# Growth strain for a flat GaN-on-SiC wafer at room temperature

A GaN layer grown hot on silicon carbide changes its strain on cooling when layer and substrate contract by different amounts. This page calculates the strain that the layer must have at the growth temperature so that the wafer is flat at room temperature.

## Problem

A SiC wafer carries an AlN nucleation layer (layer 1) and above it a GaN layer (layer 2). The $c$ axis of all three is normal to the surface. The bare substrate is flat. Both layers are grown at $T_g$, and the wafer then cools to $T_r$.

**Conventions**

- Strain and stress are in-plane and equibiaxial, and tension is positive. Strains are quoted in ppm, where 1 ppm is $10^{-6}$.
- The growth strain $g_i$ is the elastic strain of layer $i$ at $T_g$, measured from the layer's own stress-free state at $T_g$, with the substrate held flat and unstressed.
- The curvature $\kappa$ is positive when the film side is concave. The bow $w$ is the height of the wafer edge above the wafer centre, with the film side up, so it has the sign of $\kappa$.

**Given conditions**

| Quantity | Value |
|---|---|
| Room temperature $T_r$ | 300 K |
| Growth temperature $T_g$ | 1300 K |
| AlN thickness $h_1$ | 100 nm |
| GaN thickness $h_2$ | 2 µm |
| Substrate thickness $h_s$ | 500 µm |
| Wafer radius $R$ | 50 mm |
| AlN growth strain $g_1$ | −3000 ppm |
| Permitted bow at $T_r$, either sign | 10 µm |

**Elastic data.** For GaN, the compiled values are $C_{11}$ = 390 GPa and $C_{33}$ = 398 GPa (Oses 2018). The other two constants are assumed: $C_{12}$ = 140 GPa and $C_{13}$ = 100 GPa. The biaxial moduli of the AlN layer and the substrate are also assumed: $M_1$ = 450 GPa and $M_s$ = 600 GPa.

**Thermal expansion.** The in-plane expansion coefficients are assumed to follow

$$\alpha(T)=a+b\,(T-T_r),$$

with these assumed parameters:

| Material in the model | $a$ (ppm/K) | $b$ (ppm/K²) |
|---|---|---|
| AlN layer | 4.0 | 0.0015 |
| GaN layer | 5.0 | 0.0005 |
| SiC substrate | 3.5 | 0.001 |

The results below rest on these assumed parameters and therefore belong to this model stack.

**Find**

1. the thermal strain that each layer gains on cooling;
2. the biaxial modulus of the GaN layer;
3. the GaN growth strain that makes the wafer flat at $T_r$, and the stresses that remain;
4. the bow at $T_g$ that goes with this growth strain;
5. the range of GaN growth strain that keeps the bow at $T_r$ within the permitted value;
6. the change in the answer to part 3 when the finite thickness of the layers is kept;
7. the error made when the expansion coefficient of GaN along $c$ is used in place of the in-plane one.

**Premises.** The layers stay bonded and deform elastically during cooling. The moduli do not depend on temperature. The temperature is uniform across the wafer at each stage, and no external load acts. Strains are small, so their products are dropped. Deflections are small, so the wafer follows linear plate theory, and edge regions are left out.

## Solution

### 1. Strain gained on cooling

Let a stress-free piece of layer $i$ have length $L$ at $T_g$. Bonded to the unstressed substrate, it has length $L(1+g_i)$. On cooling, its stress-free length shrinks by the factor $\exp(-\int\alpha_i\,dT)$, while the substrate imposes the factor $\exp(-\int\alpha_s\,dT)$. Both integrals run from $T_r$ to $T_g$. With the substrate still held flat and unstressed, the elastic strain $e_i$ at $T_r$ obeys

$$1+e_i=(1+g_i)\,e^{t_i},\qquad t_i=\int_{T_r}^{T_g}(\alpha_i-\alpha_s)\,dT .$$

To first order in the strains,

$$e_i=g_i+t_i .$$

A layer that contracts more than the substrate has $t_i>0$ and is pulled towards tension.

For the linear expansion law, with $\Delta T=T_g-T_r$,

$$t_i=(a_i-a_s)\,\Delta T+\tfrac12(b_i-b_s)\,\Delta T^2 .$$

Here $\Delta T$ = 1000 K. The two terms and their sum are:

| Layer | Linear term (ppm) | Quadratic term (ppm) | $t_i$ (ppm) |
|---|---|---|---|
| AlN | 500 | 250 | 750 |
| GaN | 1500 | -250 | 1250 |

Both thermal strains are tensile.

### 2. Biaxial modulus of GaN

For a hexagonal layer with $c$ normal to the surface and equal in-plane strains $\varepsilon$, Hooke's law gives

$$\sigma=(C_{11}+C_{12})\,\varepsilon+C_{13}\,\varepsilon_{zz},\qquad
\sigma_{zz}=2C_{13}\,\varepsilon+C_{33}\,\varepsilon_{zz}.$$

The top surface is free, so $\sigma_{zz}=0$ and $\varepsilon_{zz}=-2C_{13}\varepsilon/C_{33}$. Insertion into the first equation gives $\sigma=M\varepsilon$ with

$$M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .$$

With the values above,

$M_2$ = 390 GPa + 140 GPa − 2 × (100 GPa)² / (398 GPa) = 480 GPa.

### 3. Growth strain for a flat wafer

**Force and moment balance.** Measure $z$ from the mid-plane of the substrate, positive towards the films. Once the wafer is released, it can stretch and bend. Bending with the film side concave shortens material at larger $z$, so the release adds the strain

$$\bar\varepsilon-\kappa\,(z-\bar z)$$

at every height. The constant $\bar z$ is the height of the stiffness-weighted centre:

$$\bar z=\frac{\int M(z)\,z\,dz}{\int M(z)\,dz}=\frac{\sum_i M_ih_iz_i}{M_sh_s+\sum_i M_ih_i},$$

where $z_i$ is the mid-height of layer $i$ and the sums run over the films. The substrate drops out of the numerator because its mid-height is zero.

The stress in layer $i$ is $M_i[e_i+\bar\varepsilon-\kappa(z-\bar z)]$, and the substrate has the same expression with $M_s$ and no $e_i$. No external force acts, so the integral of the stress over the thickness vanishes. The term in $\kappa$ integrates to zero by the choice of $\bar z$, which leaves

$$\sum_i M_ih_ie_i+\bar\varepsilon\Big(M_sh_s+\sum_i M_ih_i\Big)=0 .$$

No external moment acts either. Taking moments about $\bar z$ removes $\bar\varepsilon$ and gives

$$\kappa\,D=\sum_i M_ih_i\,e_i\,(z_i-\bar z),\qquad D=\int M(z)\,(z-\bar z)^2\,dz .$$

**Thin-stack limit.** Let all $h_i/h_s$ tend to zero at fixed moduli. Then $\bar z/h_s\to0$, $z_i/h_s\to1/2$ and $D/(M_sh_s^3)\to1/12$. To leading order,

$$\kappa=\frac{6}{M_sh_s^2}\sum_i M_ih_i\,e_i .$$

This is Stoney's formula for several layers. The wafer is flat at $T_r$ when

$$\boxed{\;\sum_i M_ih_i\,(g_i+t_i)=0\;}$$

The substrate's modulus and thickness have dropped out of this condition. Its expansion remains, through $t_i$.

**Solving for GaN.** With two layers,

$$g_2=-t_2-\frac{M_1h_1}{M_2h_2}\,(g_1+t_1).$$

The parts are:

- $M_1h_1$ = 450 GPa × 0.100 µm = 45 GPa µm
- $M_2h_2$ = 480 GPa × 2 µm = 959 GPa µm
- $e_1=g_1+t_1$ = −3000 ppm + 750 ppm = -2250 ppm

The flat condition requires the GaN strain at room temperature to be

$e_2=-M_1h_1e_1/(M_2h_2)$ = 105.5 ppm.

The required growth strain is therefore

$g_2=e_2-t_2$ = 105.5 ppm − 1250.0 ppm = **-1144.5 ppm**.

The GaN must grow in compression. The tensile thermal strain exceeds this compression, and the excess leaves the cooled GaN in tension, which balances the compressed AlN.

**Remaining stresses.** The flat condition makes $\sum_i M_ih_ie_i$ zero, so the force equation gives $\bar\varepsilon=0$. In the thin-stack limit the layer stresses at $T_r$ are then $\sigma_i=M_ie_i$:

| Layer | $\sigma_i$ (MPa) | $\sigma_ih_i$ (N/m) |
|---|---|---|
| AlN | −1010 | −101 |
| GaN | 50.6 | 101 |

The forces per width cancel although neither stress is zero. A flat wafer thus shows that the sum of the layer forces vanishes, and it does not show that the layers are free of stress.

### 4. Bow at the growth temperature

At $T_g$ the layers have the strains $g_i$ in place of $e_i$. The thin-stack curvature is then

$$\kappa_g=\frac{6}{M_sh_s^2}\sum_i M_ih_i\,g_i
=-\frac{6}{M_sh_s^2}\sum_i M_ih_i\,t_i ,$$

where the second form follows from the flat condition. The curvature at the end of growth must be equal and opposite to the curvature that cooling adds.

The sum of the layer forces per width is $\sum_i M_ih_ig_i$ = −1230 N/m. Division by $M_sh_s^2/6$ gives

$\kappa_g$ = −0.0493 m⁻¹,

which is a radius of curvature of 20.3 m. The sign means that the film side is convex.

For uniform curvature and small slopes, the height profile is $\kappa r^2/2$ at distance $r$ from the centre. The bow is therefore

$$w=\frac{\kappa R^2}{2},$$

and at the growth temperature it is $w_g$ = **-61.7 µm**. This is the target for the end of growth, with the wafer still at the uniform temperature $T_g$.

### 5. Permitted range of growth strain

Let the GaN growth strain differ from its target by $\delta g_2$. The curvature formula and the bow formula together give the bow at $T_r$:

$$w=B\,\delta g_2,\qquad B=\frac{3M_2h_2R^2}{M_sh_s^2}.$$

Here $B$ = 48.0 mm. For a permitted bow of 10 µm of either sign, the deviation may reach

$|\delta g_2|$ = 10 µm / (48.0 mm) = 208 ppm.

The growth strain must lie between -1353 ppm and -936 ppm. Both ends of this range are compressive.

GaN grown without strain has $\delta g_2=-g_2$. The cooled wafer then has a bow of 54.9 µm with the film side concave, which lies outside the permitted range.

The bow $w$ in the thin-stack limit is plotted against the wafer temperature $T$ between $T_g$ and $T_r$, for GaN grown at the target strain and for GaN grown without strain. The AlN growth strain is held at −3000 ppm, with $h_1$ = 100 nm, $h_2$ = 2 µm, $h_s$ = 500 µm and $R$ = 50 mm. Cooling raises both curves by the same amount, so the wafer that is strongly convex at $T_g$ ends flat, while the one that is nearly flat at $T_g$ ends concave.

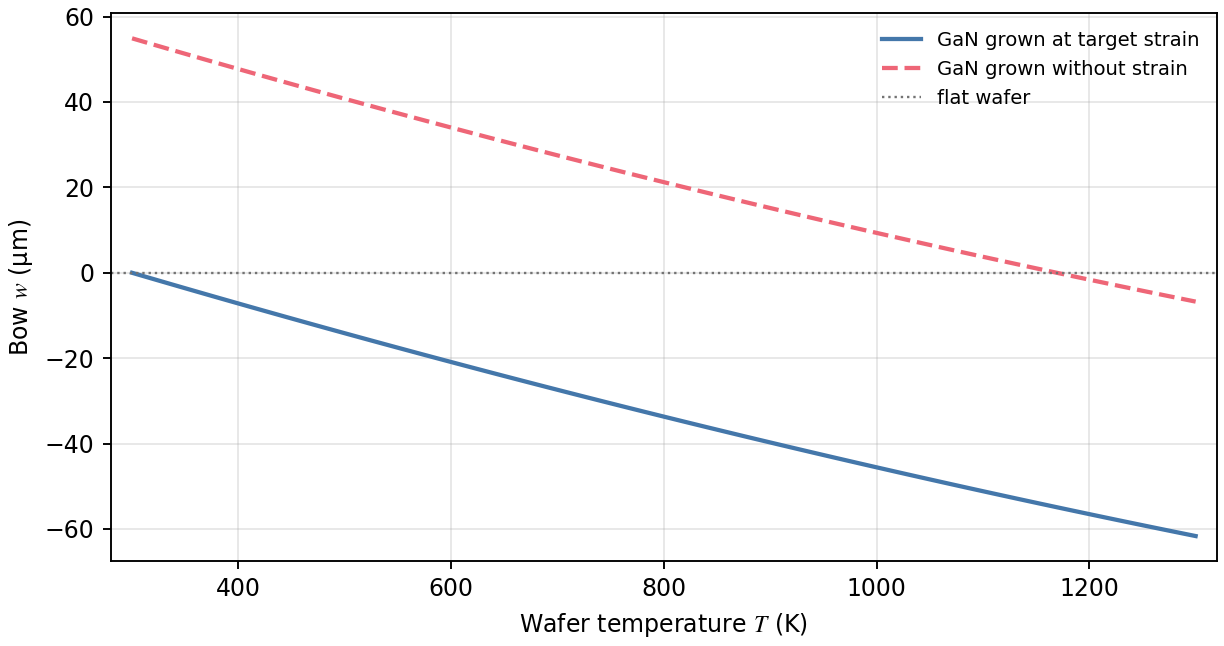

### 6. Finite layer thickness

The moment equation in part 3 was derived before the thin-stack limit was taken. Setting $\kappa=0$ there gives the flat condition of the plate model at any thickness ratio:

$$\sum_i M_ih_i\,(g_i+t_i)\,(z_i-\bar z)=0 .$$

The lever arms $z_i-\bar z$ differ from layer to layer, and the thin-stack rule replaces them by one common value. For a single film there is one lever arm, and it is positive, so the condition reduces to $g+t=0$ at any film thickness.

For the two layers here,

$$g_2=-t_2-\frac{M_1h_1}{M_2h_2}\,(g_1+t_1)\,\frac{z_1-\bar z}{z_2-\bar z}.$$

The mid-heights are $z_1=h_s/2+h_1/2$ and $z_2=h_s/2+h_1+h_2/2$. The values are:

- $\bar z$ = 0.838 µm
- $z_1-\bar z$ = 249.21 µm
- $z_2-\bar z$ = 250.26 µm

The GaN has the longer lever arm, so it needs less tension to balance the AlN. The required growth strain becomes -1144.9 ppm, a shift of −0.44 ppm from the thin-stack answer. The size of this shift is less than a hundredth of the deviation allowed in part 5.

### 7. Using the wrong expansion coefficient

The compiled linear expansion of GaN along $c$ is 3.17 ppm/K (Ioffe Institute). In this wafer $c$ is the thickness direction. The top surface is free, so expansion along $c$ changes the layer thickness and causes no in-plane stress. The coefficient that belongs in $t_2$ is the one in the plane.

Suppose the $c$-axis value is inserted by mistake and held constant over the temperature range. The thermal strain then appears to be

$$t_2'=(\alpha_c-a_s)\,\Delta T-\tfrac12 b_s\,\Delta T^2,$$

which is -830 ppm. It has the opposite sign to the $t_2$ of part 1. The flat condition would then call for a growth strain of 936 ppm, which is tensile.

A wafer grown to that target still cools with the in-plane expansion of the model. Its growth strain is off by 2080 ppm, and the relation of part 5 gives a bow of 99.8 µm. That exceeds the permitted 10 µm.

## Results

| Quantity for the model stack | Value |
|---|---|
| Thermal strain of GaN, $t_2$ | 1250 ppm |
| Required GaN growth strain, $g_2$ | -1144 ppm |
| Permitted deviation from $g_2$, either sign | 208 ppm |
| GaN strain at $T_r$, $e_2$ | 106 ppm |
| Bow at $T_g$ | -61.7 µm |

To apply the method to another thin stack under the same premises, compute $t_i$ from the in-plane expansion coefficients, form $M_ih_i(g_i+t_i)$ for each layer, and choose the free growth strain so that the sum vanishes.